# How much of a slurry feed can pad drag carry under a wafer?

## Question

I hold a wafer of diameter 200 mm still while a polishing pad moves under it in a straight line. The gap at the leading edge is 10 µm, and the slurry feed is 150 mL/min. Take an assumed pad speed of 1 m/s.

If no pressure pushes or sucks slurry into the gap, what fraction of the feed can be used in one pass? If the gap narrows towards the trailing edge, which mean gap belongs in the estimate: the mean over the wafer face or the mean along the leading edge? I would like a model small enough to solve by hand.

## Answer

The mean along the leading edge belongs in the estimate. With $U$ the pad speed, $D$ the wafer diameter, $Q$ the feed and $\bar h$ that mean gap, the used fraction $\eta$ obeys

$$\eta\le\min\!\left(1,\frac{U\bar hD}{2Q}\right).$$

For your numbers the bound is 0.400. A model with one unknown pressure shows both the bound and the reason for choosing the leading edge.

### Premises and conventions

- The slurry is an incompressible Newtonian liquid of constant viscosity $\mu$. It fills the gap, does not slip, and flows steadily in the lubrication limit.
- The pad is smooth and impermeable, so all slurry passing under the wafer moves through the gap.
- The pad moves along $+x$. Pressure $p$ is measured from ambient, and $p=0$ at the wafer rim.
- "Used" means that fed slurry enters the gap. Each portion is counted at its first entry only.

### The general bound

Let $z$ run from the pad ($z=0$) to the wafer ($z=h$). In the direction of motion the velocity is

$$u(z)=U\left(1-\frac zh\right)+\frac{1}{2\mu}\frac{\partial p}{\partial x}\,z(z-h).$$

Integration over the gap gives the flow per unit width,

$$q_x=\frac{Uh}{2}-\frac{h^3}{12\mu}\frac{\partial p}{\partial x}.$$

The factor $1/2$ is the mean of the linear drag profile. Across the motion only the pressure term remains.

Let $\mathbf n$ be the outward normal of the rim, in the plane of the wafer. The inward flow per unit rim length is

$$-\mathbf q\cdot\mathbf n=-\frac{Uh}{2}n_x+\frac{h^3}{12\mu}\frac{\partial p}{\partial n}.$$

"No pressure-driven inflow" means $\partial p/\partial n\le0$ all along the rim. The second term then cannot add to the inflow. The first term is inward only on the leading half, where $n_x<0$. There $|n_x|\,d\ell=dy$, with $\ell$ the length along the rim and $y$ the coordinate across the motion. Hence

$$Q_{\rm in}\le\frac U2\int_{-D/2}^{D/2}h_{\rm lead}(y)\,dy=\frac{U\bar hD}{2},\qquad \bar h=\frac1D\int_{-D/2}^{D/2}h_{\rm lead}(y)\,dy.$$

The fresh slurry entering the gap cannot exceed $Q_{\rm in}$. Counted once, it cannot exceed $Q$ either. Division by $Q$ gives the bound on $\eta$.

### A model with one unknown pressure

Replace the disk by a rectangular shoe of the same width $D$ across the motion. It has two flat lands of equal length $L$:

- The leading land has gap $h_1$.
- The trailing land has gap $h_2$.
- A transverse groove between them has one uniform pressure $p$.

The sides of the lands are sealed. The groove leaks to ambient through a side conductance $G_s$, defined as volume flow per unit pressure.

On each land the gap is constant, so the pressure varies linearly along it. With $G_i=Dh_i^3/(12\mu L)$, the three flows are

$$Q_{\rm in}=\frac{Uh_1D}{2}-G_1p,\qquad Q_{\rm out}=\frac{Uh_2D}{2}+G_2p,\qquad Q_{\rm side}=G_sp.$$

Volume conservation, $Q_{\rm in}=Q_{\rm out}+Q_{\rm side}$, fixes the pressure:

$$p=\frac{UD}{2}\,\frac{h_1-h_2}{G_1+G_2+G_s}.$$

Define $r=h_2/h_1$ and $\kappa=G_s/G_1$. Equal land lengths give $G_2/G_1=r^3$. Substituting $p$ into $Q_{\rm in}$ yields

$$\boxed{F\equiv\frac{Q_{\rm in}}{Uh_1D/2}=1-\frac{1-r}{1+r^3+\kappa}}$$

Viscosity and land length have cancelled from this expression at fixed $\kappa$.

For $r\le1$ the groove pressure is not negative, so no pressure-driven inflow occurs and $F\le1$. This is the general bound with $\bar h=h_1$. Equality holds for a uniform gap, $r=1$, where $p=0$. For $r<1$ the bound is approached as $\kappa\to\infty$, because the side leak then removes the pressure that opposes the inflow.

### Why the mean over the face fails

The two lands have equal areas, so their mean gap is $(h_1+h_2)/2$. Using it would limit $F$ to $(1+r)/2$. For $r<1$, however,

$$F>\frac{1+r}{2}\quad\Longleftrightarrow\quad \frac{1-r}{2}>\frac{1-r}{1+r^3+\kappa}\quad\Longleftrightarrow\quad\kappa>1-r^3.$$

A large enough side leak therefore breaks the estimate based on the face mean. The slurry enters through the wide leading gap, and part of it leaves sideways before reaching the narrow one.

The leak ratio $\kappa$ is varied in the plot of $F$, with the gap ratio held at an assumed $r=$ 0.600. The curve crosses the face-mean limit $(1+r)/2$ at $\kappa=1-r^3$, then keeps rising towards the leading-edge limit of 1 without exceeding it.

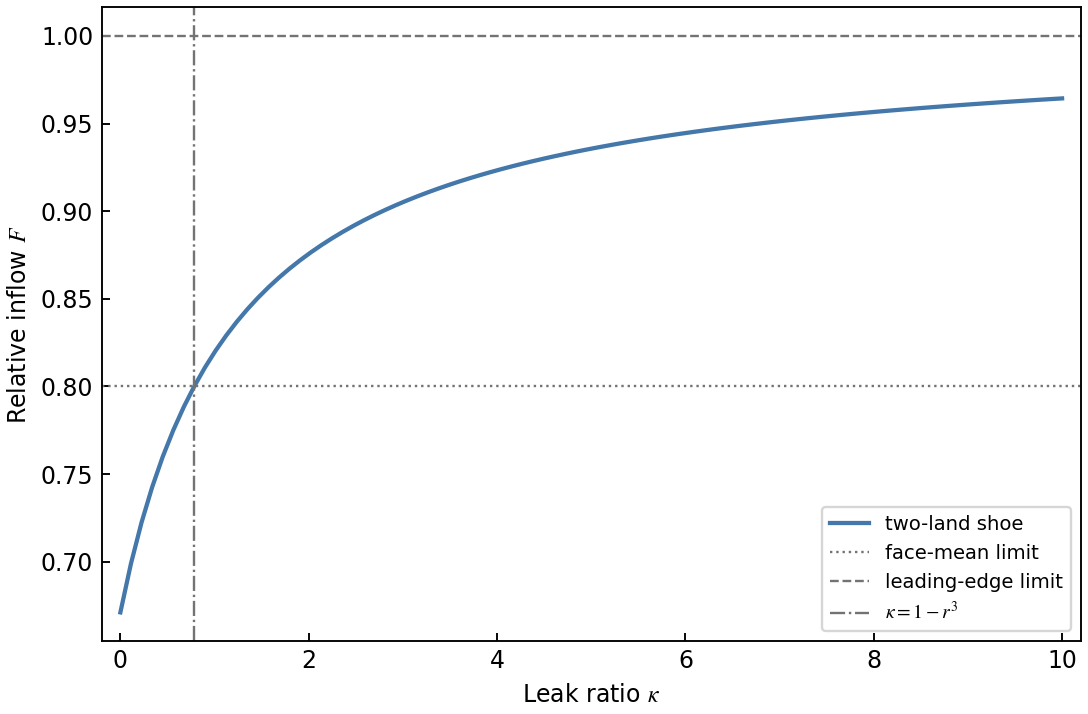

### Numbers

The drag flow for a uniform gap is

$$Q_{\rm drag}=\frac{Uh_1D}{2},$$

which is 60 mL/min. Dividing by the feed gives 0.400.

For a narrowing gap, take an assumed trailing gap of 6 µm, so $r=$ 0.600. The leak threshold is then $\kappa=$ 0.784. Compare a sealed groove with one that has an assumed leak ratio $\kappa=$ 3. The last column below is the largest used fraction, reached when all slurry entering the gap is fresh.

| Shoe | $F$ | Inflow (mL/min) | Largest $\eta$ |
|---|---:|---:|---:|
| Uniform gap | 1 | 60 | 0.400 |
| Narrowing, sealed groove | 0.671 | 40.3 | 0.268 |
| Narrowing, leaking groove | 0.905 | 54.3 | 0.362 |

The face mean would set a limit of 0.320 for both narrowing shoes. The leaking one exceeds it, yet stays below the leading-edge bound of 0.400.

### What the pressure condition does

Now let the gap widen instead, with an assumed trailing gap of 14 µm and a sealed groove. Then $r>1$ and $p<0$: suction draws extra slurry across the leading edge. The model gives $F=$ 1.11, above 1. This case violates the premise of no pressure-driven inflow, so it does not contradict the bound.

### Comparison with the round wafer

| | One-pressure shoe | Round wafer |
|---|---|---|
| Width facing the motion | $D$ | $D$, after projecting the leading rim |
| Gap in the bound | $h_1$ | $\bar h$ along the leading rim |
| Pressure condition | $p\ge0$ in the groove | $\partial p/\partial n\le0$ on the rim |
| Upper limit of inflow | $Uh_1D/2$ | $U\bar hD/2$ |

The shoe reproduces the limit because drag brings in slurry in proportion to the projected width. Its particular value of $F$ below 1 belongs to the two-land geometry.

For your leading gap, the two terms in the minimum meet at

$$U_*=\frac{2Q}{\bar hD},$$

or 2.50 m/s. Below this speed the drag flow limits the used fraction. Above it the bound is 1, which volume conservation already requires.